## Path-voltage bound on electromigration tension

The tension that electromigration builds up in an interconnect tree depends on the volumes of its branches. For given material constants, a bound that holds for every set of branch volumes follows from the current densities and lengths.

### Premises and conventions

The tree is a connected set of straight metal branches without loops. Branch $i$ has length $L_i$, cross section $A_i$ and a coordinate $x$ that runs from one end to the other. The following premises hold.

1. The conventional current density $j_i$ is uniform in the branch, constant in time, and positive when it points along $+x$. For a clocked wire, $j_i$ is the mean over a clock period, and the electron wind is replaced by its mean.
2. Hydrostatic stress $\sigma$ is positive in tension. It is continuous at junctions and starts from the uniform value $\sigma_T$.
3. The atomic volume $\Omega$, resistivity $\rho$, temperature $T$ and effective charge number $Z^*>0$ are the same throughout. The wind force on an atom is $-eZ^*\rho j_i$, along the electron flow.
4. The diffusivity $D_i>0$ and effective modulus $B_i>0$ are constant in each branch, but may differ between branches. Removing a fraction $\delta$ of the atoms from a volume element raises its stress by $B_i\delta$.
5. Atoms cannot leave through the terminals, and junctions store no atoms.
6. A void nucleates only if $\sigma$ reaches $\sigma_{\rm crit}$ somewhere.

### Transport equation

The chemical potential of an atom is $\mu=\mu_0-\Omega\sigma$, so the stress gradient exerts the force $-\partial\mu/\partial x=\Omega\,\partial\sigma/\partial x$. With $1/\Omega$ atoms per volume and mobility $D_i/(k_BT)$, the atomic flux is

$$
J_i=\frac{D_i}{\Omega k_BT}\left(\Omega\frac{\partial\sigma}{\partial x}-eZ^*\rho j_i\right)
=\frac{D_i}{k_BT}\left(\frac{\partial\sigma}{\partial x}-\beta j_i\right),
\qquad \beta=\frac{eZ^*\rho}{\Omega}.
$$

An element loses atoms at the rate $\partial J_i/\partial x$ per volume, which is the fraction $\Omega\,\partial J_i/\partial x$ per time. Premise 4 then gives $\partial\sigma/\partial t=B_i\Omega\,\partial J_i/\partial x$. With the positive constants $a_i=A_i/B_i$ and $g_i=A_iD_i\Omega/(k_BT)$,

$$
a_i\frac{\partial\sigma}{\partial t}
=\frac{\partial}{\partial x}\left[g_i\left(\frac{\partial\sigma}{\partial x}-\beta j_i\right)\right].
$$

The bracket, including $g_i$, is $\Omega A_iJ_i$. It vanishes at terminals, and its values directed into a junction sum to zero there. Integrating over all branches therefore gives conservation of atoms:

$$
\sum_i a_i\int_0^{L_i}(\sigma-\sigma_T)\,dx=0 .
$$

### Path sums and the steady state

For a path from point $a$ to point $b$, define

$$
S(a\to b)=\sum_{i\in\text{path}}s_i\,j_iL_i ,
$$

where $s_i=+1$ if the path runs along $+x$ in branch $i$ and $s_i=-1$ if it runs against it. A partly traversed branch contributes its traversed length. A tree has one path without backtracking between any two points, so $\Phi(x)=S(0\to x)$, measured from a fixed reference node, is single-valued. It is continuous, satisfies $d\Phi/dx=j_i$, and gives $S(a\to b)=\Phi(b)-\Phi(a)$.

In the steady state $A_iJ_i$ is constant along each branch. Cutting a branch divides the tree into two parts. No atoms cross the terminals of either part and its content is constant, so the flux through the cut is zero. Hence $d\sigma/dx=\beta j_i$ in every branch, and $\sigma$ differs from $\beta\Phi$ by a constant. Conservation fixes that constant:

$$
\sigma_\infty(x)=\sigma_T+\beta\left[\Phi(x)-\langle\Phi\rangle\right],
\qquad
\langle\Phi\rangle=\frac{\sum_i a_i\int_0^{L_i}\Phi\,dx}{\sum_i a_iL_i}.
$$

### The bound in the steady state

The weights $a_i$ are positive, so $\langle\Phi\rangle\ge\Phi_{\min}$ whatever their values. Therefore

$$
\sigma_{\infty,\max}-\sigma_T
=\beta\left(\Phi_{\max}-\langle\Phi\rangle\right)
\le\beta\left(\Phi_{\max}-\Phi_{\min}\right)
=\frac{eZ^*\rho}{\Omega}\max_{\text{paths}}\sum_i s_i j_iL_i .
$$

Since $\Phi$ is linear in each branch, its extremes occur at nodes, and paths between nodes suffice for the maximum.

The name of the bound follows from Ohm's law. The electric potential obeys $dV/dx=-\rho j_i$, so $V(a)-V(b)=\rho S(a\to b)$. With $\Delta V$ the largest potential difference in the tree, the right-hand side is $eZ^*\Delta V/\Omega$.

### The bound at all times

A void may nucleate before the steady state is reached, so the guarantee must also cover the transient. Set $u(x,t)=\sigma(x,t)-\sigma_\infty(x)$. Because $d\sigma_\infty/dx=\beta j_i$,

$$
a_i\frac{\partial u}{\partial t}=\frac{\partial}{\partial x}\left(g_i\frac{\partial u}{\partial x}\right),
$$

with $u$ continuous at junctions, $g_i\,\partial u/\partial x$ zero at terminals, and its inward values summing to zero at junctions. Let $M=\max_x u(x,0)$, let $v=\max(u-M,0)$, and define

$$
E(t)=\frac12\sum_i a_i\int_0^{L_i}v^2\,dx .
$$

Differentiation and integration by parts give

$$
\frac{dE}{dt}=\sum_i\int_0^{L_i}v\,\frac{\partial}{\partial x}\left(g_i\frac{\partial u}{\partial x}\right)dx
=-\sum_i g_i\int_0^{L_i}\left(\frac{\partial v}{\partial x}\right)^2dx\le0 .
$$

The boundary terms cancel because $v$ has one value at each node and multiplies a flux sum that is zero. Under the remaining integral, $\partial u/\partial x=\partial v/\partial x$ where $v>0$, and $\partial v/\partial x=0$ where $u<M$. Since $E(0)=0$ and $E\ge0$, $E$ stays zero and $u\le M$ at all times.

The initial condition gives $M=\sigma_T-\sigma_{\infty,\min}$. Hence

$$
\sigma(x,t)-\sigma_T\le\sigma_\infty(x)-\sigma_{\infty,\min}
\le\beta\max_{\text{paths}}\sum_i s_i j_iL_i .
$$

The design condition

$$
\boxed{\;\frac{eZ^*\rho}{\Omega}\max_{\text{paths}}\sum_i s_i j_iL_i<\sigma_{\rm crit}-\sigma_T\;}
$$

therefore keeps $\sigma$ below $\sigma_{\rm crit}$ everywhere and at all times. It contains no branch volume, modulus or diffusivity.

The $j_i$ must be the densities of the finished layout. The guarantee covers all widths that preserve them. If a width changes at fixed nonzero current $I_i$, then $j_i=I_i/A_i$ changes, and the path sums must be evaluated again.

### Illustration: a copper clock tree before width assignment

Consider a model of the copper output tree of a clock driver on one metal level. Current enters at two pull-up contacts $P_1$ and $P_2$, meets at junction $M$, and leaves at two pull-down contacts $N_1$ and $N_2$. A load branch runs from $P_1$ to $Q$. The load capacitance returns to the same charge after each period, so the mean current in this branch is zero. The final widths are unknown, but they will be chosen to give the following mean current densities.

| Branch, along the current | $j$ (mA µm⁻²) | $L$ (µm) | $jL$ (mA µm⁻¹) |
|---|---:|---:|---:|
| $P_1\to M$ | 10 | 20 | 200 |
| $P_2\to M$ | 5 | 16 | 80 |
| $M\to N_1$ | 8 | 30 | 240 |
| $M\to N_2$ | 6 | 25 | 150 |
| $P_1$ to $Q$ (load) | 0 | 50 | 0 |

The assumed model parameters are $Z^*=$ 1, $\rho=$ 30 V nm A⁻¹, $\Omega=$ 0.012 nm³, $\sigma_T=$ 250 MPa and $\sigma_{\rm crit}=$ 450 MPa.

**Path sum.** Take $\Phi(P_1)=0$; then $\Phi(Q)=0$ as well. Following the current to $M$ gives $\Phi(M)=$ 200 mA µm⁻¹. The step from $M$ to $P_2$ runs against the current and is subtracted, so $\Phi(P_2)=$ 120 mA µm⁻¹. The pull-down contacts have $\Phi(N_1)=$ 440 and $\Phi(N_2)=$ 350 mA µm⁻¹. The largest path sum is that of $P_1\to M\to N_1$, namely 440 mA µm⁻¹. It corresponds to a mean potential difference of 13.2 mV.

**Criterion.** The bound on the rise in tension is

$$
\frac{eZ^*\rho}{\Omega}\left(j_{P_1M}L_{P_1M}+j_{MN_1}L_{MN_1}\right),
$$

which equals 176 MPa. The available margin $\sigma_{\rm crit}-\sigma_T$ is 200 MPa. The bound is smaller, so this model tree nucleates no void for any widths that preserve the listed current densities.

**Check with two layouts.** Let all branches have the same thickness and modulus, so that the weights $a_iL_i$ are proportional to width times length. Give the branches $P_2M$, $MN_1$ and $MN_2$ a width of 100 nm. Current conservation at $M$ then requires

$$
w_{P_1M}=\frac{w_{MN_1}j_{MN_1}+w_{MN_2}j_{MN_2}-w_{P_2M}j_{P_2M}}{j_{P_1M}},
$$

or 90 nm. The load width remains free. Since $\Phi$ is linear in each branch, its branch average is the mean of its two end values, and the steady-state formula gives the largest rise, at $N_1$:

| Load width (nm) | $\sigma_{\infty,\max}-\sigma_T$ (MPa) |
|---:|---:|
| 100 | 116 |
| 2000 | 169 |
| Path bound, any width | 176 |

Widening the load branch adds volume at $\Phi=\Phi_{\min}=0$. This lowers $\langle\Phi\rangle$ towards zero and raises the tension at $N_1$ towards the path bound. For this tree, no smaller bound can therefore hold for all load widths.

The largest steady-state rise in tension grows with the load width and levels off towards the path bound of 176 MPa, which lies below the available margin of 200 MPa. The rise at $N_1$ is plotted against the load width on a logarithmic scale, with $P_1M$ held at 90 nm, the other three branches at 100 nm, and the current densities, lengths and material parameters as given above.

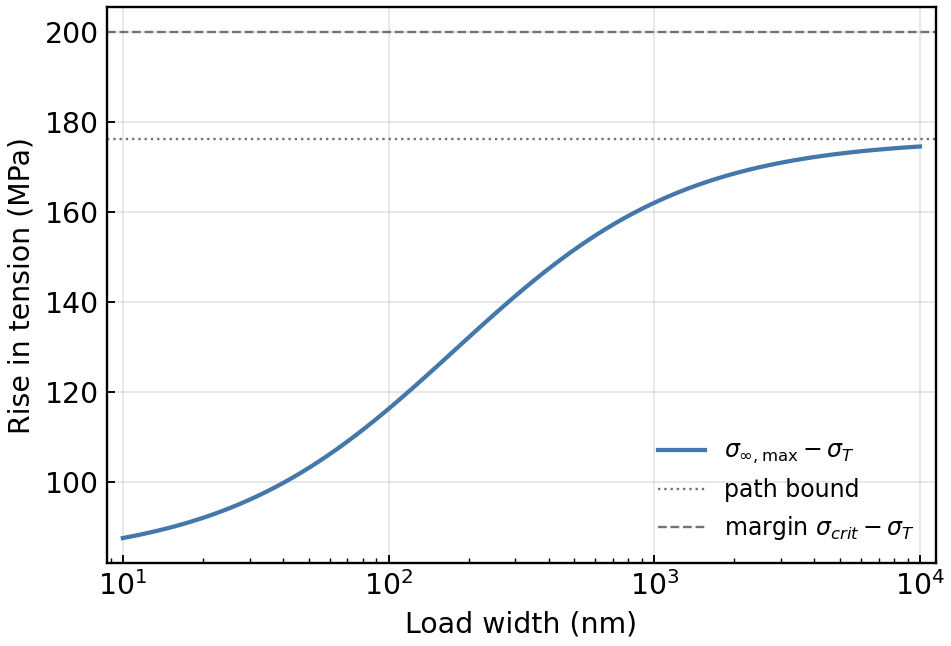

